## Energy: two wells and the barriers between them

I take a spherical single-domain grain of volume $V$ whose magnetisation rotates coherently. Its uniaxial anisotropy energy density is $K$ and its saturation magnetisation is $M_s$. The magnetostatic self-energy of a uniformly magnetised sphere does not depend on direction, so I drop it.

Conventions: SI units; $\theta$ is the angle between the magnetisation and its initial direction, which lies along the easy axis; $H\ge 0$ is the magnitude of a field pointing against that initial direction. With $\mu_0H_k=2K/M_s$ and $h=H/H_k$, the energy is

$$\frac{E(\theta)}{KV}=\sin^2\theta+2h\cos\theta ,\qquad \frac{1}{KV}\frac{dE}{d\theta}=2\sin\theta\,(\cos\theta-h).$$

For $0\le h<1$ there are minima at $\theta=0$ and $\theta=\pi$, with energies $2h$ and $-2h$ in units of $KV$. Between them lies a ring of maxima at $\cos\theta=h$, with energy $1+h^2$. Every path from one well to the other crosses this ring, so the barriers are

$$E_\rightarrow=KV(1-h)^2,\qquad E_\leftarrow=KV(1+h)^2 .$$

The first is the barrier for reversal into the field direction, the second for the jump back.

## The smallest model: two states

I keep one state per well. Let $p(t)$ be the probability that a grain is still in its initial well, with $p(0)=1$. With $\Delta=KV/k_BT$ and one attempt frequency $f_0$, independent of field and equal for both wells, I postulate the rates

$$w_\rightarrow=f_0e^{-\Delta(1-h)^2},\qquad w_\leftarrow=f_0e^{-\Delta(1+h)^2}.$$

Their ratio $r=w_\leftarrow/w_\rightarrow=e^{-4\Delta h}$ is the Boltzmann factor of the two well energies, so the model obeys detailed balance. At constant field,

$$\dot p=-w_\rightarrow p+w_\leftarrow(1-p),\qquad p(t)=\frac{w_\leftarrow+w_\rightarrow e^{-(w_\rightarrow+w_\leftarrow)t}}{w_\rightarrow+w_\leftarrow}.$$

For many identical, independent grains, $p$ is the expected unswitched fraction and the mean magnetisation is $M_s(2p-1)$. The coercive field for a hold time $t$ is therefore the field at which $p(t)=1/2$.

**One-way version.** If I set $w_\leftarrow=0$, then $p=e^{-w_\rightarrow t}$, and half the grains have switched when $w_\rightarrow t=\ln2$. Taking the logarithm gives $\Delta(1-h)^2=\ln(f_0t/\ln2)$. Since $h<1$, I take the positive root for $1-h$:

$$\boxed{H_c=H_k\left\{1-\sqrt{\frac{k_BT}{KV}\ln\frac{f_0t}{\ln2}}\right\}}\qquad 0<\ln\frac{f_0t}{\ln2}\le\Delta .$$

This is the Sharrock law. Two states and one rate reproduce it without further approximation.

**Two-way version.** With back jumps kept, $p=1/2$ means $2w_\rightarrow e^{-(w_\rightarrow+w_\leftarrow)t}=w_\rightarrow-w_\leftarrow$. Solving for $w_\rightarrow t$ gives

$$w_\rightarrow t=\lambda(h),\qquad \lambda(h)=\frac{\ln2-\ln(1-r)}{1+r},\qquad r=e^{-4\Delta h},$$

and hence

$$h_c=1-\sqrt{\frac1\Delta\ln\frac{f_0t}{\lambda(h_c)}} .$$

The structure is the same, with $\ln2$ replaced by $\lambda$. For $0<r<1$ I have $-\ln(1-r)>r>r\ln2$, so $\lambda>\ln2$. Back jumps therefore raise the coercive field above the Sharrock value.

I also want to know whether this implicit equation has one solution. Differentiating,

$$\frac{d\lambda}{dr}=\frac{G(r)}{(1+r)^2},\qquad G(r)=\frac{1+r}{1-r}-\ln2+\ln(1-r).$$

Here $G(0)=1-\ln2>0$ and $G'(r)=(1+r)/(1-r)^2>0$, so $\lambda$ grows with $r$ and falls with $h$. It starts from infinity at $h\to0^+$, while $w_\rightarrow t$ rises with $h$. The two curves cross once in $0<h<1$ provided $f_0t>\lambda(1)$.

## Numbers for an FePt model grain

The grain has a diameter of 8 nm and a temperature of 300 K. For $L1_0$ FePt I use the compiled room-temperature lattice constants of the two-atom cell, $a=$ 2.7268 Å and $c=$ 3.7261 Å (Sawada 2023; $c$ is listed for 0.1 GPa). The cell volume $a^2c$ is 27.7 Å³, and the sphere has the volume of 9680 cells.

The magnetic parameters are assumed: an anisotropy energy of 1 meV and a moment of 3 $\mu_B$ per cell, and an attempt frequency of 10 per nanosecond. What follows belongs to this model grain. The assumptions give

- $K=$ 5.78 MJ/m³,
- $KV=$ 9.68 eV, so $\Delta=$ 374,
- $\mu_0H_k=$ 11.5 T.

In a point-by-point measurement I saturate the grains afresh, apply one reverse field, hold it for a time $t$ and read the magnetisation. The Sharrock law then gives:

| hold time (s) | $H_c/H_k$ | $\mu_0H_c$ (T) |
|---|---|---|
| 1 | 0.750 | 8.64 |
| 100 | 0.727 | 8.37 |
| 10000 | 0.705 | 8.12 |

The law makes $(1-h_c)^2$ linear in $\ln t$ with slope $1/\Delta$. Two coercive fields at known $H_k$ thus return the stability factor without knowledge of $f_0$:

$$\Delta=\frac{\ln(t_b/t_a)}{(1-h_b)^2-(1-h_a)^2}.$$

The first and last rows of the table give back $\Delta=$ 374.

**How much do back jumps matter here?** Let $p_1$ be the one-way solution and $\delta=p-p_1$. Subtracting the two rate equations gives

$$\dot\delta+w_\rightarrow\delta=w_\leftarrow(1-p),\qquad \delta(0)=0 .$$

The right side lies between 0 and $w_\leftarrow\le f_0e^{-\Delta}$, so $0\le\delta\le f_0t\,e^{-\Delta}$. For the longest hold in the table this bound is 2.79 × 10⁻¹⁴⁹. At the Sharrock field, the two-way unswitched fraction differs from one half by no more than that.

## Where the two versions separate

I now shrink the sphere at fixed material parameters and a hold time of 100 s. Since $\Delta\propto d^3$, the Sharrock field reaches zero at the diameter where $\Delta=\ln(f_0t/\ln2)$. For this model that is $d_0=$ 3.37 nm. I solve the two-way equation for $h_c$ numerically and put it beside the Sharrock value:

| diameter (nm) | $\Delta$ | Sharrock $H_c/H_k$ | two-way $H_c/H_k$ |
|---|---|---|---|
| 4 | 46.8 | 0.2264 | 0.2264 |
| 3.4 | 28.7 | 0.0129 | 0.0145 |
| 3.37 | 28.0 | 0 | 0.0056 |

At $d_0$ the two-way model still has a coercive field, 64.7 mT. The reason is visible in the equilibrium: at $h=0$ the wells are equally deep, and $p$ approaches $1/2$ from above without reaching it in finite time. Some reverse field is needed to bring the magnetisation to zero at a finite time. The boxed law thus follows from the two-state model when $r\to0$, that is, when $4\Delta h_c$ is large.

The two coercive fields nearly coincide at the larger diameters and separate as the sphere shrinks: the Sharrock value drops to zero at $d_0$, while the two-way value bends into a tail that continues below it. Plotted is $H_c/H_k$ against diameter for a hold time of 100 s at 300 K, with the material parameters unchanged. Below $d_0$, where the boxed law no longer applies, I draw the Sharrock value as zero.

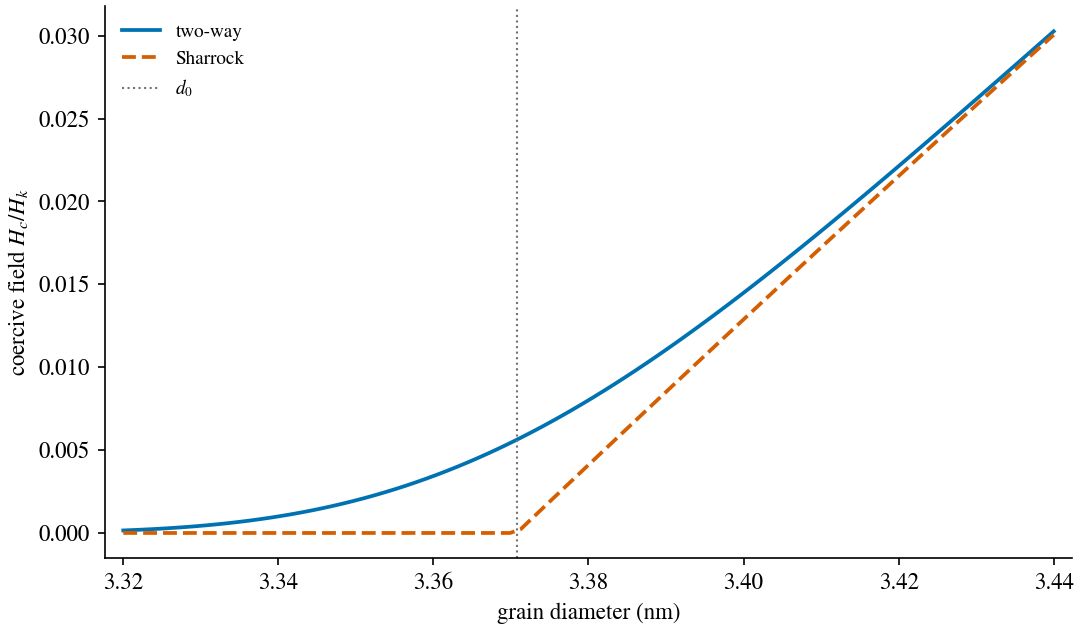

## The slow magnetometer loop

In a continuous loop the field does not wait at one value. I return to the 8 nm grain and let the reverse field grow from zero at a constant rate, $\dot h=\rho$, with all grains initially unswitched. The one-way equation integrates to

$$-\ln p_1=\frac{f_0}{\rho}\int_0^h e^{-\Delta(1-h')^2}dh'
=\frac{f_0}{\rho}\frac{\sqrt\pi}{2\sqrt\Delta}\left[\operatorname{erfc}(x)-\operatorname{erfc}(\sqrt\Delta)\right],\qquad x=\sqrt\Delta\,(1-h).$$

Setting the left side to $\ln2$ fixes the coercive point of the loop:

$$\operatorname{erfc}(x_c)=\operatorname{erfc}(\sqrt\Delta)+\frac{2\rho\sqrt\Delta\,\ln2}{\sqrt\pi\,f_0},\qquad h_c=1-\frac{x_c}{\sqrt\Delta}.$$

To compare this with the boxed law, I ask which hold time would give the same coercive field. That time obeys $f_0t_{\rm eff}e^{-x_c^2}=\ln2$. Inserting the coercive condition for $\ln2$,

$$t_{\rm eff}=\frac{\sqrt\pi}{2\rho\sqrt\Delta}\,e^{x_c^2}\left[\operatorname{erfc}(x_c)-\operatorname{erfc}(\sqrt\Delta)\right].$$

The bound $\operatorname{erfc}(x)<e^{-x^2}/(x\sqrt\pi)$ holds for $x>0$, because replacing 1 by $u/x\ge1$ in the integral of $e^{-u^2}$ from $x$ to infinity enlarges it. Therefore

$$t_{\rm eff}<\tau,\qquad \tau=\frac{1}{2\Delta(1-h_c)\rho}.$$

The time $\tau$ has a direct meaning. The barrier in units of $k_BT$ is $\Delta(1-h)^2$, and it falls at the rate $2\Delta(1-h)\rho$. So $\tau$ is the time for the barrier to drop by $k_BT$ at its rate of fall at the coercive point.

For a ramp of 10 mT/s I find:

- $\rho=$ 8.68 × 10⁻⁴ s⁻¹ and $x_c=$ 5.02;
- $H_c/H_k=$ 0.741, or $\mu_0H_c=$ 8.53 T;
- $t_{\rm eff}=$ 5.82 s, against $\tau=$ 5.93 s.

The ramp from zero to the coercive point lasts 853 s, far longer than $t_{\rm eff}$: most of that time is spent at fields where the barrier is still too high for much switching. The back-jump estimate carries over to the ramp, since $w_\leftarrow\le f_0e^{-\Delta}$ at every field along it. It bounds the change in $p$ at the coercive point by 2.38 × 10⁻¹⁵⁰.

The loop thus obeys the Sharrock law with $t=t_{\rm eff}$. Inserting the full duration of the ramp instead would give $H_c/H_k=$ 0.716, which is too low, because the law assumes that the final field acts during the whole time $t$.